# Does a steeper edge on a boron etch-stop layer need more misfit dislocations?

**Question.** I am modelling a boron-doped etch-stop layer with a flat top and a steep lower edge. The surface concentration is 10²⁰ cm$^{-3}$, the edge lies at a depth of 2000 nm, and its width parameter is 50 nm. My notes say that complete relief of the misfit needs a dislocation density proportional to the concentration gradient. They also say that the total number of lines depends on the surface concentration and not on the gradient. How do these fit together, and what happens when I change the depth, the edge, the doping or the width of the patterned layer?

---

**Answer.** A steeper edge packs the same lines into a thinner band. The density per cross-sectional area rises, while its integral over depth stays fixed.

## Conventions and the basic count

Let $x$ be depth below the surface, $y$ the in-plane direction to be relaxed, and let the edge dislocations run along $z$. The dopant concentration $C(x)$ is a number per volume, with $C(0)=C_s$, and it falls monotonically to zero in the bulk. The stress-free linear strain relative to undoped crystal is $\beta C$, with constant $\beta$, negative for contraction. The positive length $b$ is the magnitude of the $y$ component of each Burgers vector.

For small strains the total strain along $y$ is

$$\varepsilon_{\rm tot}=\varepsilon_{\rm el}+\varepsilon_{\rm p}+\beta C .$$

If everything is uniform in $y$ and $z$, compatibility requires $\varepsilon_{\rm tot}''=0$, so $\varepsilon_{\rm tot}=A+\kappa x$. The undoped, dislocation-free and unstrained bulk has $\varepsilon_{\rm tot}=0$, which fixes $A=\kappa=0$. Complete relief means $\varepsilon_{\rm el}=0$, hence $\varepsilon_{\rm p}=-\beta C$.

Across a slice of thickness $dx$ and length $\ell$, the plastic displacement changes by $\ell\,|\varepsilon_{\rm p}'|\,dx$. Lines of one sign, with density $\rho$ per area of the $xy$ plane, supply $b\rho\,\ell\,dx$. Therefore

$$\rho(x)=\frac{|\beta\,dC/dx|}{b},\qquad N=\int_0^\infty\rho\,dx=\frac{|\beta|C_s}{b}.$$

This is the smallest density, since pairs of opposite sign add lines without adding net plastic strain. $N$ counts lines per unit length along $y$.

Relief along $z$ needs a second, perpendicular set. With the first set alone, isotropic plane-stress elasticity leaves $\sigma_y$ at $\nu/(1+\nu)$ of its unrelaxed value, where $\nu$ is Poisson's ratio: strain along $z$ still produces stress along $y$.

## Dimensional analysis

Count dopant atoms as a dimension separate from length. Then $\beta$ and $C_s$ can enter a purely geometric result through the strain $\eta=\beta C_s$. For an edge of width $w$ at depth $d$, treated as a continuum of lines,

$$Nb=F(\eta,d/w),\qquad \rho_{\max}bw=G(\eta,d/w).$$

The derivation gives $F=|\eta|$ at small strain, with no dependence on $d/w$. To find $G$, take a flat-topped profile:

$$C(x)=C_s\frac{1+e^{-r}}{1+e^{(x-d)/w}},\qquad r=\frac dw .$$

Differentiation gives

$$\rho(x)=\frac{N(1+e^{-r})}{4w}\,\operatorname{sech}^2\!\frac{x-d}{2w},$$

with its maximum at $x=d$.

## Numbers for the layer

I use a model with assumed $\beta=$ -5 × 10⁻²⁴ cm$^3$ and assumed $b=$ 0.19 nm. The results belong to this model.

- The misfit is $|\eta|=$ 5.00 × 10⁻⁴.
- The line count is $N=$ 2.63 × 10⁴ cm$^{-1}$, a mean spacing of 380 nm.
- The peak density is 1.32 × 10⁹ cm$^{-2}$.
- A band 294 nm thick, centred on the edge, contains $9/10$ of the lines.

## Edge width and depth

At fixed $C_s$, the two limits of the peak density are

$$\rho_{\max}\simeq\frac{N}{4w}\left(1+e^{-d/w}\right)\quad(w\ll d),$$

$$\rho_{\max}\simeq\frac{N}{2w}\left(1-\frac{d}{2w}\right)\quad(w\gg d).$$

The second follows from $1+e^{-r}=2-r+\dots$. I place the crossover where the two relative corrections have equal magnitude, $e^{-r}=r/2$. Its solution is the Lambert function $r=W_0(2)=$ 0.853, or $w=$ 2350 nm at the present depth. The layer is on the steep-edge side, and halving $w$ there doubles the peak density to leading order.

Halving $w$ at fixed $C_s$ packs the same lines into a thinner band, as the plot of the cumulative count $\int_0^x\rho\,dx'$ shows for $w=$ 50 nm and 100 nm. The depth $d=$ 2000 nm, $C_s=$ 10²⁰ cm$^{-3}$ and the assumed $\beta$ and $b$ are held fixed. The slope of each curve is the density $\rho$: it is steeper at $x=d$ for the narrower edge, yet both curves level off at the same total $N$.

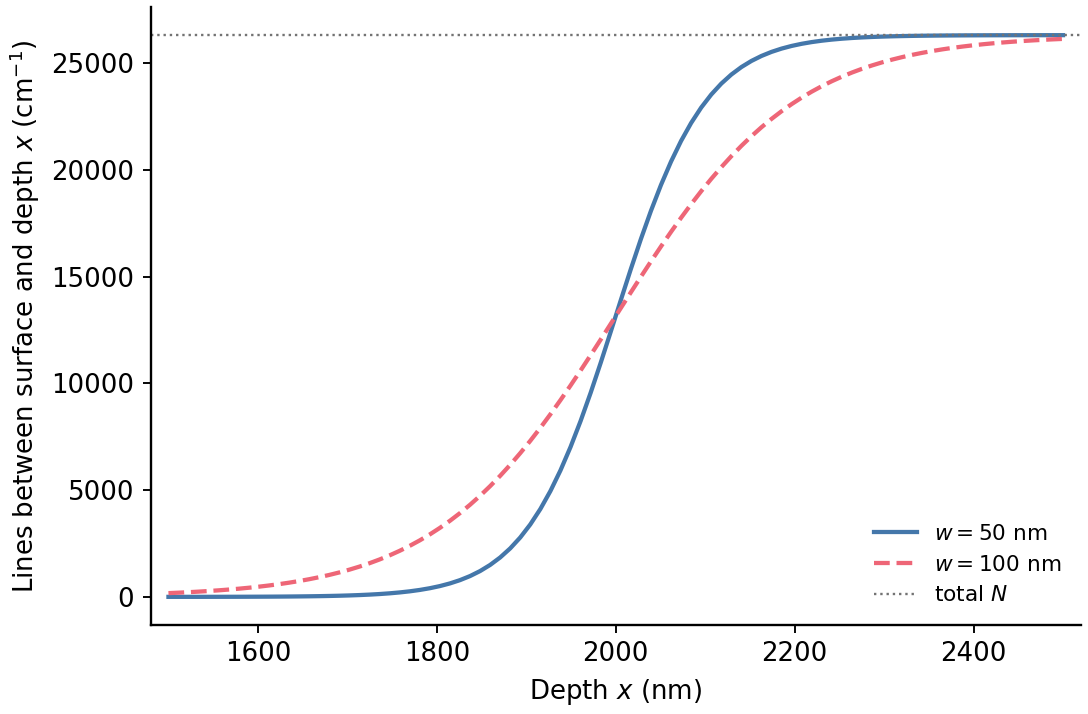

**Fixed dose is different.** If a drive-in conserves the dose $Q=\int_0^\infty C\,dx$, then $C_s$ changes with the profile:

$$Q=C_sw(1+e^{-r})\ln(1+e^r).$$

Eliminating $C_s$ gives

$$N\simeq\frac{|\beta|Q}{bd}\left[1-\left(1+\frac1r\right)e^{-r}\right]\quad(r\gg1),$$

$$N\simeq\frac{|\beta|Q}{2bw\ln2}\left[1-\frac{1-\ln2}{2\ln2}\,r\right]\quad(r\ll1).$$

The leading forms meet at $d=2w\ln2$, which is 69.3 nm for the present $w$. This layer holds 2.00 × 10¹⁶ cm$^{-2}$. On the deep side, doubling $d$ at constant dose halves the required number of lines to leading order.

## When the edge is thinner than the line spacing

A continuous $\rho(x)$ is an average over discrete lines. For $d\gg w$, the band has equivalent width $N/\rho_{\max}=4w$. Divide the lines equally among $n$ rows at different depths. The spacing within a row is $n/N$ and the mean spacing between rows is taken as $4w/n$. These are equal when

$$n=n_*=\sqrt{4wN}=\sqrt{\frac{4w|\beta|C_s}{b}} .$$

I take $n_*=1$ as the crossover.

**Many rows, $n_*\gg1$.** The plastic strain is a staircase with steps $|\eta|/n$. Put each step where $|\beta|C$ is halfway between the adjacent levels. The largest uncompensated misfit, averaged along $y$, is then $|\eta|/(2n)$. With $n\simeq n_*$ the leading relative correction to complete relief is $1/(2n_*)$.

**One row, $n_*\ll1$.** The lines sit at $x=d$, and the averaged misfit left over reaches $|\eta|/2$ there. It is concentrated at the edge:

$$\int_0^\infty|\varepsilon_{\rm left}|\,dx\simeq 2|\eta|w\ln2\qquad(d\gg w).$$

This integral vanishes as $w\to0$, so one row relieves an abrupt edge in the average along $y$.

The model layer has $n_*=$ 0.725, on the one-row side of the crossover. Its peak density is therefore a mean over many line spacings along $y$; it does not describe a filled two-dimensional array inside the edge.

Each parameter can move the layer across $n_*=1$ with the others held fixed:

| Parameter | Small side | Large side | Crossover in the model |
|---|---|---|---|
| $w$ | one row | many rows | 95 nm |
| $C_s$ | one row | many rows | 1.90 × 10²⁰ cm$^{-3}$ |
| $\lvert\beta\rvert$ | one row | many rows | 9.50 × 10⁻²⁴ cm$^3$ |
| $b$ | many rows | one row | 0.100 nm |

## Width of the patterned layer

A strip of width $W$ along $y$ holds an integer number $m$ of lines. The uncompensated mean misfit is $\big||\eta|-mb/W\big|$, and the nearest integer to $NW$ makes it at most $b/(2W)$. Relative to $|\eta|$, the bound is $1/(2NW)$, which sets the correction for a wide strip.

For $W<1/(2N)$ the nearest integer is zero, and the whole misfit remains without a line. That crossover is 190 nm here. A strip 10000 nm wide takes 26 lines and leaves 1.20 % of the mean misfit.

## Large misfit

The additive strain law is first order in $\eta$. To count at finite strain, fit relaxed doped crystal to a bulk length $L$. An undoped length $L_0$ becomes $L_0(1+\eta)$ on doping, so $L_0=L/(1+\eta)$. The difference $L_0-L$ must be supplied or removed in pieces $b$, measured in undoped crystal:

$$Nb=\frac{|\eta|}{1+\eta}=|\eta|(1-\eta+\dots),\qquad \eta>-1.$$

Applying the same count at every depth gives $\rho=|\beta C'|/[b(1+\beta C)^2]$. For contraction the correction raises $N$, in this model by a fraction 5.00 × 10⁻⁴.

The large-strain limits follow from the same geometry with constant $\beta$. For expansion, $Nb\simeq1-1/\eta$ when $\eta\gg1$. For contraction, $Nb=1/(1+\eta)-1$ diverges as $\eta\to-1$. The linear count is wrong by a factor of two at $\eta=1$ and at $\eta=-1/2$. With the assumed $\beta$, the second point would need a formal concentration 1000 times that of the layer.

## A doped bulk

If the bulk has concentration $C_B$, it becomes the reference crystal. To first order in misfit, and for a monotonic profile,

$$N=\frac{|\beta|\,|C_s-C_B|}{b}.$$

For $C_B\ll C_s$ this is the earlier result times $1-C_B/C_s$. For $C_B\gg C_s$ it is $(|\beta|C_B/b)(1-C_s/C_B)$. The crossover is $C_B=C_s$, where no lines are needed and beyond which their sign reverses. A background of the same dopant at 10¹⁵ cm$^{-3}$ lowers $N$ here by a fraction 1.00 × 10⁻⁵.

## What to change

To reduce the total line count, lower $|\beta|C_s$; at fixed dose, a deeper drive-in does this. To reduce the peak density at fixed $C_s$, widen the edge. Widening it leaves $N$ unchanged, because the magnitude of the gradient still integrates to $C_s$.